# Hysteresis and the tunnelling front

**Student:** An n-channel MoS$_2$ transistor on SiO$_2$ shows hysteresis because oxide traps capture electrons during the gate sweep. If the sweep takes 10 times longer, shouldn't the hysteresis grow 10 times?

**Lecturer:** Let's fix a model first. Traps of uniform volume density $N$ fill the oxide, a half-space $x>0$, and start empty. Capture runs at fixed rates for half the sweep time, $t=t_s/2$, without emission. Electrons tunnel to depth $x$, so the capture time is $\tau(x)=\tau_0e^{x/\lambda}$ and the filled fraction is $f=1-e^{-t/\tau(x)}$. With $u=t/\tau(x)$ and $dx=-\lambda\,du/u$, the filled areal density is

$$n=N\int_0^\infty f\,dx=N\lambda\int_0^{t/\tau_0}\frac{1-e^{-u}}{u}\,du=N\lambda\left[\ln\frac{t}{\tau_0}+\gamma+E_1\!\left(\frac{t}{\tau_0}\right)\right].$$

Here $\gamma=$ 0.577 is Euler's constant and $E_1(z)=\int_z^\infty e^{-u}\,du/u$. For $t\gg\tau_0$ the $E_1$ term drops out.

**Student:** And where is the front?

**Lecturer:** Where $\tau(x)=t$, at $x_m=\lambda\ln(t/\tau_0)$. In terms of $x_m$,

$$f=1-\exp\!\left[-e^{-(x-x_m)/\lambda}\right],$$

so the profile moves inward without changing shape. For $t\gg\tau_0$, $-\partial f/\partial x$ is a distribution with mean $x_m+\gamma\lambda$ and standard deviation $\pi\lambda/\sqrt6$. That mean explains the $\gamma$ in $n$, and that deviation is the width of the front.

**Student:** I measure volts, not traps.

**Lecturer:** Count the captured charge at the interface and read the transfer curve just before and just after capture. With $q>0$ the elementary charge and $C$ the gate capacitance per area, the curve moves to higher gate voltage by $\Delta V=qn/C$.

Take $t_s=$ 20 s and these assumed parameters: $\tau_0=$ 10⁻¹⁰ s, $\lambda=$ 0.08 nm, $N=$ 10¹⁸ cm$^{-3}$ and $C=$ 4 × 10⁻⁸ F/cm$^2$. Then $x_m=$ 2.03 nm and $\Delta V=$ 0.830 V.

## Change 1: a sweep 10 times longer

**Student:** So, 10 times the volts?

**Lecturer:** Reason with the front. Multiplying $t$ by 10 moves it deeper by $\lambda\ln10$, whatever its starting point. The hysteresis therefore rises by a fixed step.

Now calculate: the step is $(qN\lambda/C)\ln10=$ 0.0738 V, a rise of 8.9%.

**Student:** But capture goes on all the time. Where do the other electrons go?

**Lecturer:** They aren't captured, because the charging current density falls:

$$J=q\frac{dn}{dt}=\frac{qN\lambda}{t}\left(1-e^{-t/\tau_0}\right)\to\frac{qN\lambda}{t}\qquad(t\gg\tau_0).$$

At the end of capture it drops from 1.28 × 10⁻¹⁰ to 1.28 × 10⁻¹¹ A/cm$^2$ when the sweep is 10 times longer.

## Change 2: a trap-free first layer

**Student:** Suppose the first $s=$ 0.5 nm of the oxide has no traps, with $C$ unchanged. Won't the front go deeper to make up for it?

**Lecturer:** No. The capture time depends on distance from the channel, so $x_m$ stays put. You lose traps that would have been full, and the hysteresis falls.

For the size, start the integral at $x=s$. This replaces $\tau_0$ by $\tau(s)$, and for $t\gg\tau(s)$

$$n=N\lambda\left[\ln\frac{t}{\tau_0}+\gamma\right]-Ns.$$

The loss is $qNs/C=$ 0.200 V, which leaves 0.630 V.

## Change 3: a higher barrier

**Student:** Tunnelling depends exponentially on the barrier. If I raise it by a factor of 1.2, surely the hysteresis collapses?

**Lecturer:** For a rectangular barrier of height $\phi$ above the electron energy, and effective mass $m$, the probability density decays as $e^{-x/\lambda}$ with

$$\lambda=\frac{\hbar}{2\sqrt{2m\phi}}.$$

Let the capture rate follow that density, and keep $\tau_0$ fixed. A higher barrier shortens $\lambda$, so the front retreats and the hysteresis falls. But $n$ is proportional to $\lambda$ at fixed $t/\tau_0$, so it falls only as $\phi^{-1/2}$.

The calculation gives 0.758 V, a drop of 8.7%.

**Student:** Then where did my exponential go?

**Lecturer:** Into the capture time at a fixed depth. At the old front it grows by a factor of 11.2. The front responds to the logarithm of that time.

## Change 4: very short sweeps

**Student:** Back to the original barrier and oxide. If each factor of 10 removes a fixed step, a short enough sweep should give negative hysteresis.

**Lecturer:** The fixed step required $t\gg\tau_0$. For $t\ll\tau_0$ even the traps at the interface have barely begun to fill, so the filling must be positive and proportional to time. In the formula, $E_1$ cancels the negative logarithm and leaves $n\approx N\lambda t/\tau_0$.

Going from $t=\tau_0/100$ to $t=\tau_0/10$ multiplies $\Delta V$ by 9.78.

**Student:** So my first guess of nearly 10 times belongs here.

**Lecturer:** Yes: proportional growth before the front forms, equal steps per factor of 10 once $t\gg\tau_0$.

With and without the $E_1$ term, $\Delta V$ is plotted against $t/\tau_0$ for the original oxide, with $\lambda=$ 0.08 nm, $N=$ 10¹⁸ cm$^{-3}$ and $C=$ 4 × 10⁻⁸ F/cm$^2$ held fixed. Without $E_1$ the straight line runs on to negative hysteresis in short sweeps, while the full result stays positive and levels off towards zero. For $t\gg\tau_0$ the two curves merge.

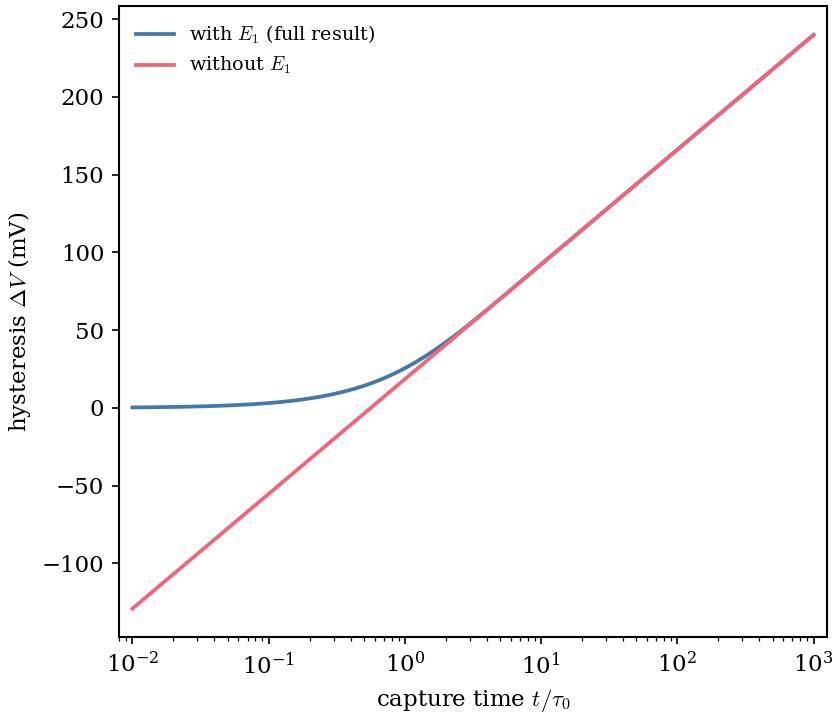

